## Charge-state transition levels of an oxygen vacancy in a model HfO₂ film

### Problem

An oxygen vacancy in a hafnium dioxide film can take the charge numbers $q=+2,+1,0,-1,-2$. The Fermi level $E_F$ is measured from the valence-band maximum. The band gap of the model film is assumed to be $E_g$ = 6.0 eV, so that the gap is the range $0\le E_F\le E_g$. The formation energy in charge state $q$ is

$$E_f(q;E_F)=E_q+qE_F ,$$

where $E_q$ is its value at $E_F=0$ and at a fixed chemical potential of oxygen. The following values of $E_q$ and multiplicities $g_q$ are assumed parameters of the model.

| $q$ | $E_q$ (eV) | $g_q$ |
|---|---|---|
| +2 | 0.4 | 1 |
| +1 | 4.5 | 2 |
| 0 | 7.6 | 1 |
| −1 | 12.7 | 2 |
| −2 | 19.0 | 1 |

(a) Find the charge state of lowest formation energy for each Fermi level in the gap, and the transition levels that separate these states.

(b) At $T$ = 600 K, find the fraction of vacancies with $q=+1$ when $E_F$ lies at the level $\varepsilon(+2/0)$. Find this fraction, and the ratio of neutral to doubly positive vacancies, when $E_F$ lies 0.1 eV higher.

(c) In a second parameter set, $E_{-1}$ is assumed to be 11.0 eV and all other values are kept. Find the states of lowest formation energy again, and decide whether the neutral state is among them.

For part (b), the vacancies are dilute and in equilibrium with an electron reservoir at $E_F$. The $E_q$ do not depend on temperature, and vibrational contributions are the same for all charge states.

### Solution

#### 1. The transition level

A vacancy of charge number $q$ has given $q$ electrons to the reservoir, which is the origin of the term $qE_F$. The transition level $\varepsilon(q/q')$ is the Fermi level at which two charge states have equal formation energy:

$$E_q+q\,\varepsilon=E_{q'}+q'\varepsilon
\quad\Longrightarrow\quad
\varepsilon(q/q')=\frac{E_{q'}-E_q}{q-q'} .$$

Charge numbers are dimensionless, so the level is an energy. Every charge state involves the removal of one oxygen atom. A change of the oxygen chemical potential therefore shifts all $E_q$ equally and leaves the levels unchanged.

For $p>r$ the definition gives

$$E_f(r;E_F)-E_f(p;E_F)=(p-r)\,[\varepsilon(p/r)-E_F]. \tag{1}$$

Below the level the more positive state $p$ is lower in energy, and above it the more negative state $r$ is lower.

#### 2. The lower envelope and the convex hull

State $q$ is the lowest of all when it lies below every more positive state $p$ and every more negative state $r$. By equation (1) this requires

$$\max_{p>q}\varepsilon(p/q)<E_F<\min_{r<q}\varepsilon(q/r). \tag{2}$$

For the most positive state the left-hand bound is absent, and for the most negative state the right-hand bound is absent. For any other state the interval has a finite width if and only if $\varepsilon(p/q)<\varepsilon(q/r)$ for every pair $p>q>r$. Inserting the definition of the levels and multiplying by the positive factor $(p-q)(q-r)$ gives

$$E_q<\frac{(q-r)E_p+(p-q)E_r}{p-r}. \tag{3}$$

The right-hand side is the value at $q$ of the straight line through $(p,E_p)$ and $(r,E_r)$. In a plot of $E_q$ against $q$, the point of a dominant state thus lies below every such chord. It is a vertex of the lower convex hull of the points. If the interval (2) also overlaps the gap, the state dominates for some Fermi level in the gap.

For the neighbours $p=q+1$ and $r=q-1$, condition (3) becomes

$$U_q=E_{q+1}+E_{q-1}-2E_q=\varepsilon(q/q-1)-\varepsilon(q+1/q)>0 . \tag{4}$$

With three consecutive charge states this condition decides whether the middle one dominates somewhere. With more states it is necessary, but condition (3) must also hold for the longer chords.

The level between the outer two states is

$$\varepsilon(q+1/q-1)=\frac{E_{q-1}-E_{q+1}}{2}
=\frac{\varepsilon(q+1/q)+\varepsilon(q/q-1)}{2}. \tag{5}$$

This mean value holds for either sign of $U_q$. If $U_q<0$, the two single-electron levels are inverted, and the middle state never has the lowest energy. Among three states, the envelope then passes directly from $q+1$ to $q-1$ at the level (5).

The hull can be found by removing states that violate condition (3) and recalculating the levels between the remaining neighbours. The procedure ends when these levels increase from the most positive to the most negative state. By equation (1), each step towards negative charge then lowers the energy if its level is below $E_F$ and raises it if its level is above $E_F$. The minimum lies after the last level below $E_F$, so each remaining state dominates between its two adjacent levels.

#### 3. Part (a): the levels in the gap

The single-electron levels are

- $\varepsilon(+2/+1)=E_{+1}-E_{+2}$ = 4.5 eV − 0.4 eV = 4.10 eV
- $\varepsilon(+1/0)=E_0-E_{+1}$ = 7.6 eV − 4.5 eV = 3.10 eV
- $\varepsilon(0/-1)=E_{-1}-E_0$ = 12.7 eV − 7.6 eV = 5.10 eV
- $\varepsilon(-1/-2)=E_{-2}-E_{-1}$ = 19.0 eV − 12.7 eV = 6.30 eV

Their differences are $U_{+1}$ = −1.00 eV, $U_0$ = 2.00 eV and $U_{-1}$ = 1.20 eV. The first is negative, so the state $q=+1$ is removed. Its neighbours meet at

$\varepsilon(+2/0)=(E_0-E_{+2})/2$ = (7.6 eV − 0.4 eV)/2 = 3.60 eV.

The remaining levels, 3.60 eV, 5.10 eV and 6.30 eV, increase in this order. The states $+2$, $0$, $-1$ and $-2$ are therefore the vertices of the hull. The last level exceeds $E_g$, so $q=-2$ does not dominate within the gap. The result is

| Range of $E_F$ (eV) | Lowest state |
|---|---|
| 0 to 3.60 | $q=+2$ |
| 3.60 to 5.10 | $q=0$ |
| 5.10 to 6.0 | $q=-1$ |

The formation energies at the two levels and at the conduction-band edge confirm the assignment:

| $q$ | $E_f$ at $\varepsilon(+2/0)$ (eV) | $E_f$ at $\varepsilon(0/-1)$ (eV) | $E_f$ at $E_g$ (eV) |
|---|---|---|---|
| +2 | 7.60 | 10.6 | 12.4 |
| +1 | 8.10 | 9.60 | 10.5 |
| 0 | 7.6 | 7.6 | 7.6 |
| −1 | 9.10 | 7.60 | 6.70 |
| −2 | 11.8 | 8.80 | 7.00 |

In each of the first two columns of energies, two states share the lowest value. In the last column, $q=-1$ is lowest.

The lowest line changes from $q=+2$ to $q=0$ at 3.60 eV and from $q=0$ to $q=-1$ at 5.10 eV, while the line for $q=+1$ is never the lowest. The figure shows the formation energies of the five charge states across the gap, with the values $E_q$ of the first parameter set.

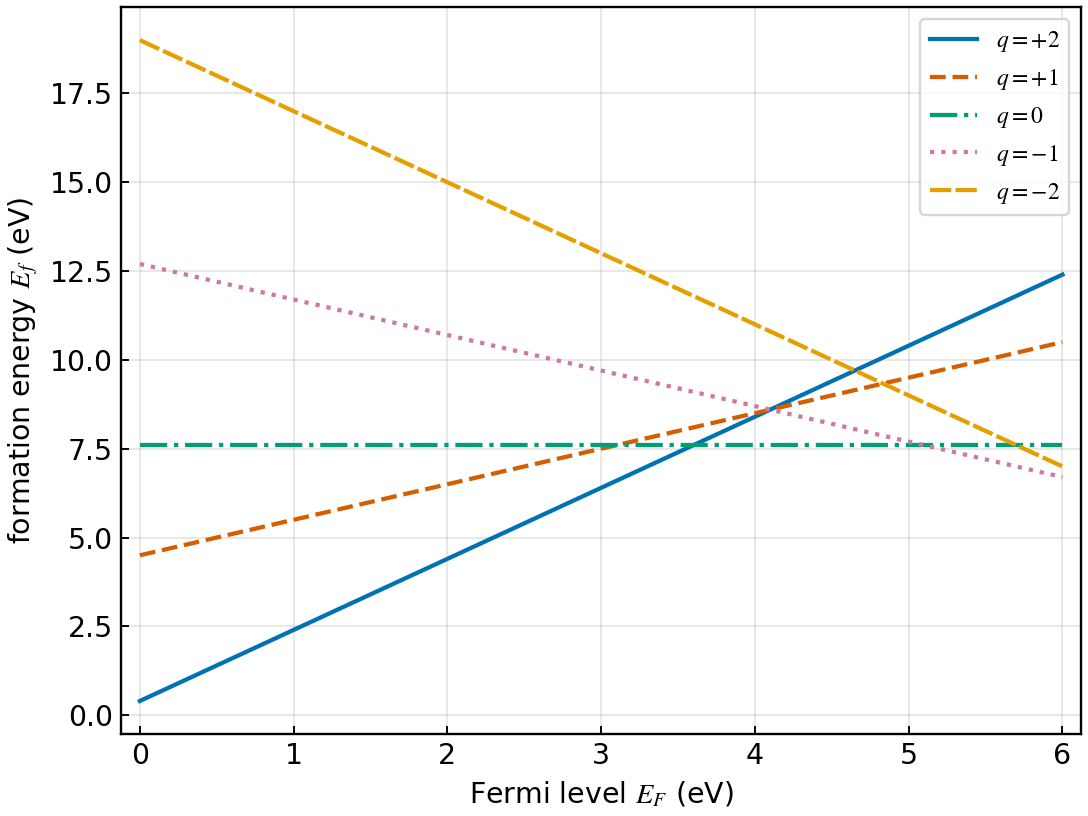

#### 4. Part (b): the occupation of the removed state

The number of vacancies in charge state $q$ is proportional to $g_q\exp[-E_f(q;E_F)/k_BT]$. Keeping the states $+2$, $+1$ and $0$ gives the fraction

$$f_{+1}=\frac{2}{2+e^{[\varepsilon(+2/+1)-E_F]/k_BT}+e^{[E_F-\varepsilon(+1/0)]/k_BT}} .$$

Let $\delta=E_F-\varepsilon(+2/0)$. Equations (4) and (5) give

$$\varepsilon(+2/+1)=\varepsilon(+2/0)-\frac{U_{+1}}{2},\qquad
\varepsilon(+1/0)=\varepsilon(+2/0)+\frac{U_{+1}}{2}.$$

The two exponentials then combine to a hyperbolic cosine:

$$f_{+1}=\frac{1}{1+e^{-U_{+1}/2k_BT}\cosh(\delta/k_BT)} . \tag{6}$$

The hyperbolic cosine is smallest at $\delta=0$, so this fraction is largest at the level $\varepsilon(+2/0)$. There the state $+1$ lies $-U_{+1}/2$ = 0.500 eV above the envelope.

The thermal energy is $k_BT$ = 0.0517 eV. At $\delta=0$, equation (6) gives $f_{+1}$ = 6.31 × 10⁻⁵. Including the states $-1$ and $-2$ changes this value by less than one part in a million.

The ratio of neutral to doubly positive vacancies follows from equation (1), with equal multiplicities and a charge difference of two:

$$\frac{N_0}{N_{+2}}=e^{2\delta/k_BT}.$$

For $\delta$ = 0.1 eV this ratio is 47.9, and equation (6) gives $f_{+1}$ = 1.79 × 10⁻⁵. The factor 2 in the exponent expresses the transfer of two electrons.

#### 5. Part (c): a positive $U_0$ without a neutral range

With $E_{-1}$ = 11.0 eV, the level $\varepsilon(0/-1)$ falls to 3.40 eV. The neutral state still has a positive difference,

$U_0=E_{+1}+E_{-1}-2E_0$ = 4.5 eV + 11.0 eV − 2 × 7.6 eV = 0.300 eV.

The state $+1$ is removed as before, because $U_{+1}$ does not contain $E_{-1}$. The remaining levels $\varepsilon(+2/0)$ = 3.60 eV and $\varepsilon(0/-1)$ = 3.40 eV are now inverted. The neutral state must be removed as well. The longer chord shows this directly: condition (3) with $p=+2$ and $r=-1$ would require

$E_0<(E_{+2}+2E_{-1})/3$ = (0.4 eV + 2 × 11.0 eV)/3 = 7.47 eV,

whereas $E_0$ = 7.6 eV. The envelope passes from $q=+2$ to $q=-1$ at

$\varepsilon(+2/-1)=(E_{-1}-E_{+2})/3$ = (11.0 eV − 0.4 eV)/3 = 3.53 eV.

At this Fermi level the neutral state lies 0.133 eV above the envelope. The next level, $\varepsilon(-1/-2)$ = 8.00 eV, lies above the gap.

### Result

In the first parameter set, the vacancy changes from $q=+2$ to $q=0$ at 3.60 eV and from $q=0$ to $q=-1$ at 5.10 eV above the valence-band maximum. In the second set, it changes from $q=+2$ to $q=-1$ at 3.53 eV, and neither $q=+1$ nor $q=0$ dominates at any Fermi level.